Why does a field-biased hop follow a sinh, and where does the half come from?

I am modelling proton hopping in SiO₂ at local fields from 1 to 8 MV/cm. The proton moves between equivalent sites a distance a apart, over a barrier E midway between them. The net forward rate I was given is

    r = 2ν exp(−E/kT) sinh(qaF/2kT)

I can see that it should be linear at low field and exponential at high field. Is the half in the sinh a product of transition-state theory, or does it survive if the proton diffuses over the barrier with strong friction? And which of the two limits applies in my field range?

ANSWER

The half survives. It comes from the barrier standing midway between the sites, and both pictures give it. They differ in the prefactor ν. Below, the law is derived once from transition-state theory and once from the diffusion equation, and neither derivation uses a result of the other.

Conventions and model

The proton has charge q > 0 and mass m. The local field F ≥ 0 points along +x, and k is Boltzmann's constant. R₊ and R₋ are the hop rates of one proton to the next site forward and backward. The net rate is r = R₊ − R₋, so the mean drift velocity is v = ar.

For a definite barrier shape, take the periodic potential energy

    U(x) = (E/2)[1 − cos(2πx/a)]

Sites lie at x = 0, ±a, ±2a and so on, and the barrier tops, of height E, lie midway. With the field the potential energy is

    W(x) = U(x) − qFx

Three dimensionless quantities recur:

    ε = E/kT,   φ = qaF/kT,   f = qaF/(πE) = φ/(πε)

Here φ is the energy gained from the field per site spacing, in units of kT. The ratio f compares the field's force qF with the steepest slope πE/a of U. Wells exist as long as f < 1.

Derivation 1: transition-state theory

Step 1, sites and tops in the field. Setting W′ = 0 gives

    sin(2πx/a) = f

Let θ = arcsin f. The minimum moves forward to x₀ = aθ/(2π). The top ahead of it moves back to x₁ = a/2 − x₀. The top behind it is at x₁ − a.

Step 2, the two barriers. At the minimum and at the top ahead,

    W(x₀) = (E/2)(1 − cos θ) − qFx₀
    W(x₁) = (E/2)(1 + cos θ) − qF(a/2 − x₀)

The forward barrier is the difference:

    B₊ = E cos θ + 2qFx₀ − qaF/2

Since 2qFx₀ = qaFθ/π = E f θ, this is

    B₊ = M − qaF/2,   M = E[√(1 − f²) + f arcsin f]

The top behind is one period away, so W(x₁ − a) = W(x₁) + qaF. The backward barrier is therefore

    B₋ = M + qaF/2

The field splits the two barriers by qaF, half of it on each side of M. M is even in F, so it has no term linear in the field.

Step 3, the rate over one top. Assume that the phase-space density in the occupied well is the Boltzmann density up to the tops, and that each outward crossing of a top is a completed hop. Measure energy from the bottom of the well. In the harmonic approximation the well has the force constant

    κ_F = W″(x₀) = (2π²E/a²) cos θ

Its classical partition function is

    Q = (1/h) ∫dp exp(−p²/2mkT) ∫dy exp(−κ_F y²/2kT)
      = (1/h) √(2πmkT) √(2πkT/κ_F)
      = kT/(hν_F),   ν_F = (1/2π)√(κ_F/m)

Both integrals run from −∞ to ∞. The outward flux at a top of height B is the integral of velocity times density over outward momenta:

    R = (1/Q)(1/h) exp(−B/kT) ∫₀^∞ dp (p/m) exp(−p²/2mkT)

The momentum integral equals kT, so

    R = (kT/h)(1/Q) exp(−B/kT) = ν_F exp(−B/kT)

The middle expression is the Eyring form. Planck's constant cancels because Q is classical.

Step 4, the net rate. Insert B₊ and B₋ and subtract:

    r = ν_F exp(−M/kT)[exp(φ/2) − exp(−φ/2)]
      = 2ν_F exp(−M/kT) sinh(φ/2)

Step 5, the stated law. At zero field ν_F becomes

    ν = (1/2π)√(2π²E/(ma²)) = (1/a)√(E/2m)

and in the field ν_F = ν(1 − f²)^(1/4). For small f,

    M = E(1 + f²/2 + …),   so   M/kT = ε + φ²/(2π²ε) + …

If f² ≪ 1 and φ² ≪ 2π²ε, then ν_F may be replaced by ν and M by E. What remains is

    r = 2ν exp(−E/kT) sinh(qaF/2kT)

This completes the first derivation.

Derivation 2: diffusion in the tilted periodic potential

Now drop the inertial picture. The proton is overdamped, with a constant local diffusion coefficient D and a mobility tied to it by the Einstein relation. No hop rate is postulated. The net rate comes from the stationary current.

Step 1, the current. Fold the position of the proton onto one period, and let p(x) be its stationary density there, with p(x + a) = p(x) and unit integral over a period. The current

    J = −D[p′ + pW′/kT]

does not depend on x in the stationary state. The drift velocity is the integral of the current over the period, v = aJ. Since v = ar, it follows that r = J.

Step 2, integrate once. Multiplying by exp(W/kT) turns the bracket into a derivative:

    J exp(W/kT) = −D d/dx[p exp(W/kT)]

Integrate from x to x + a. With W(x + a) = W(x) − qaF and periodic p,

    J ∫ₓ^(x+a) exp(W(y)/kT) dy = D p(x) exp(W(x)/kT)[1 − exp(−φ)]

Step 3, normalise. Solve for p(x), integrate over one period and set the result to 1:

    r = J = D[1 − exp(−φ)]/K
    K = ∫₀^a dx ∫ₓ^(x+a) dy exp{[W(y) − W(x)]/kT}

Step 4, do the x integral. Put y = x + s with s from 0 to a. For the cosine potential,

    U(x + s) − U(x) = E sin(πs/a) sin(2πx/a + πs/a)

As x covers one period, the argument of the last sine covers 2π. The modified Bessel function of order zero is

    I₀(z) = (1/2π) ∫₀^(2π) exp(z sin t) dt

Hence

    K = a ∫₀^a ds exp(−φs/a) I₀(ε sin(πs/a))

Step 5, centre the remaining integral on the barrier. The Bessel factor is symmetric about s = a/2, so put s = a(1/2 + u). Then

    K = a² exp(−φ/2) G(φ)
    G(φ) = ∫ du cosh(φu) I₀(ε cos πu),   u from −1/2 to 1/2

The odd part of exp(−φu) has dropped out. The factor exp(−φ/2) is the half in question: it arises because s = a/2, the displacement from a site to a top, is the centre of symmetry. The net rate becomes

    r = (D/a²) exp(φ/2)[1 − exp(−φ)]/G(φ)
      = 2(D/a²) sinh(φ/2)/G(φ)

No approximation for a high barrier or a weak field has entered so far. The factor sinh(φ/2) is already there, multiplied by a function even in F.

Step 6, high barrier. For ε ≫ 1 the integral is dominated by small u. There

    I₀(ε cos πu) ≈ exp(ε − π²εu²/2)/√(2πε)

The Gaussian integral with the factor cosh(φu) gives

    G(φ) ≈ [exp(ε)/(πε)] exp[φ²/(2π²ε)]

The dominant u is displaced by φ/(π²ε) = f/π, so f ≪ 1 keeps it small. If in addition φ² ≪ 2π²ε, the last exponential may be set to 1, and

    r = 2ν_D exp(−E/kT) sinh(qaF/2kT),   ν_D = πεD/a²

This is the same law with another prefactor. The leading correction, exp[−φ²/(2π²ε)] in the rate, is also the one found in Derivation 1.

The prefactors are related. Write D = kT/(mγ) with friction rate γ, and let ω = 2πν be the angular frequency of the well. Then

    ν_D = νω/γ

Overdamping means γ ≫ ω, so friction lowers the prefactor and leaves the dependence on φ unchanged.

The two limits, and your field range

For φ ≪ 1, sinh(φ/2) ≈ φ/2 and

    r ≈ ν exp(−E/kT) qaF/kT

The drift velocity is then proportional to F. The mobility is v/F = qa²ν exp(−E/kT)/kT. At zero field, hops of length a at the rate ν exp(−E/kT) each way give the long-range diffusion coefficient a²ν exp(−E/kT), so this mobility obeys the Einstein relation.

For φ ≫ 1 the backward hops drop out and

    r ≈ ν exp[−(E − qaF/2)/kT]

The linear form lies below the law at every F > 0, because sinh z > z for z > 0. The exponential form lies above it, because it omits the backward hops. Their ratio, exponential to linear, is exp(φ/2)/φ. It has its minimum at φ = 2, which makes

    F* = 2kT/(qa)

a natural crossover field.

For numbers, take T = 400 K, an assumed site spacing a = 0.3 nm and an assumed barrier E = 0.8 eV. The charge is the elementary charge and the mass is the proton mass. These choices define a model of the SiO₂ setting, and the rates below are the model's. The prefactor of Derivation 1 is ν = 2.06 × 10¹³ s⁻¹, and ε = 23.2. The crossover field is F* = 2.30 MV/cm, inside your range.

The stated law gives:

    F = 1 MV/cm:  φ = 0.870,  r = 1540 s⁻¹,  linear/r = 0.969,  exponential/r = 1.72
    F = 2 MV/cm:  φ = 1.74,  r = 3380 s⁻¹,  linear/r = 0.884,  exponential/r = 1.21
    F = 4 MV/cm:  φ = 3.48,  r = 9490 s⁻¹,  linear/r = 0.630,  exponential/r = 1.03
    F = 8 MV/cm:  φ = 6.96,  r = 5.58 × 10⁴ s⁻¹,  linear/r = 0.214,  exponential/r = 1.00

At the lower end the linear form is the closer one, and at the upper end the exponential form is. A projection across this range therefore needs the full sinh.

The full sinh law follows the linear form at low field and merges with the exponential form at high field; the two forms come closest to each other at F* = 2.30 MV/cm. The net rate r and both forms are plotted against the local field F, with a logarithmic rate axis, for T = 400 K, a = 0.3 nm and E = 0.8 eV.

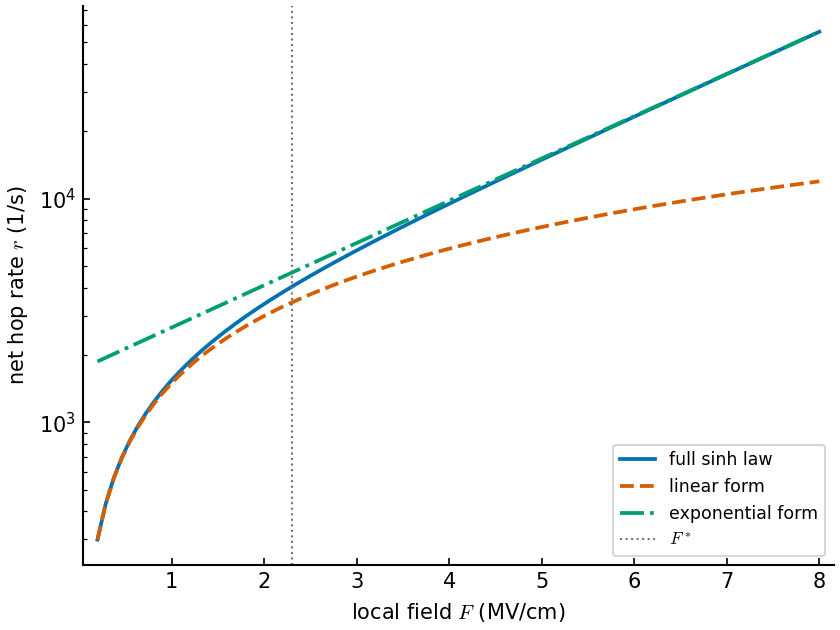

With the temperature-independent ν of Derivation 1, the apparent activation energy is

    E_app = −d ln r/d(1/kT) = E − (qaF/2) coth(qaF/2kT)

It tends to E − kT at low field and to E − qaF/2 at high field. In the model it is 0.763 eV at 1 MV/cm and 0.680 eV at 8 MV/cm. An activation energy fitted at high field is thus not the zero-field barrier.

What the derivations assume

Both derivations share these premises:

• The sites are equivalent and the zero-field barrier is symmetric about the midpoint.
• F is uniform over a site spacing. It is the local field, the one that does the work qaF per forward hop.
• The proton keeps its charge and moves independently of other protons.
• The barrier is high, ε ≫ 1, and remains many kT high in the forward direction.
• The field hardly displaces sites and tops: f² ≪ 1 and φ² ≪ 2π²ε.

The last premise can be checked in the model. At 8 MV/cm, f = 0.0955 and φ²/(2π²ε) = 0.106. The stated law then exceeds the result of Step 4 in Derivation 1 by a factor of 1.11. It exceeds the result of Step 5 in Derivation 2, taken with ν_D as prefactor, by a factor of 1.14.

The midway position matters in both. Suppose the top is pinned at a distance b ahead of the site. The forward barrier is then E − qbF and the backward one E + q(a − b)F, so transition-state theory gives

    r = ν exp(−E/kT){exp(qbF/kT) − exp[−q(a − b)F/kT]}

This reduces to the sinh law for b = a/2. The ratio R₊/R₋ = exp(qaF/kT) holds for any b.

Derivation 1 further assumes:

• The well stays in thermal equilibrium up to the barrier tops.
• A proton that crosses a top does not recross it before settling in the next well.
• The well is harmonic over its thermal width.
• The motion is classical.

The classical premise is a strong one for a proton: in the model hν/kT = 2.48. If the harmonic well is quantised while the crossing is still counted classically, Q becomes 1/[2 sinh(hν/2kT)]. Both hop rates are then multiplied by (2kT/hν) sinh(hν/2kT) = 1.28. A uniform field displaces a harmonic well without changing its level spacing, so this factor does not alter the sinh.

Derivation 2 further assumes:

• Friction is strong enough for momentum to relax before the proton moves appreciably on the scale of U.
• D is the same at the site and at the top, and is independent of F.
• The current is stationary.
• The motion is classical.

It assumes neither equilibrium within a well nor the absence of recrossing, since the diffusion equation contains both effects. So the half in qaF/2kT does not rest on the special premises of transition-state theory. It rests on the symmetry of the barrier.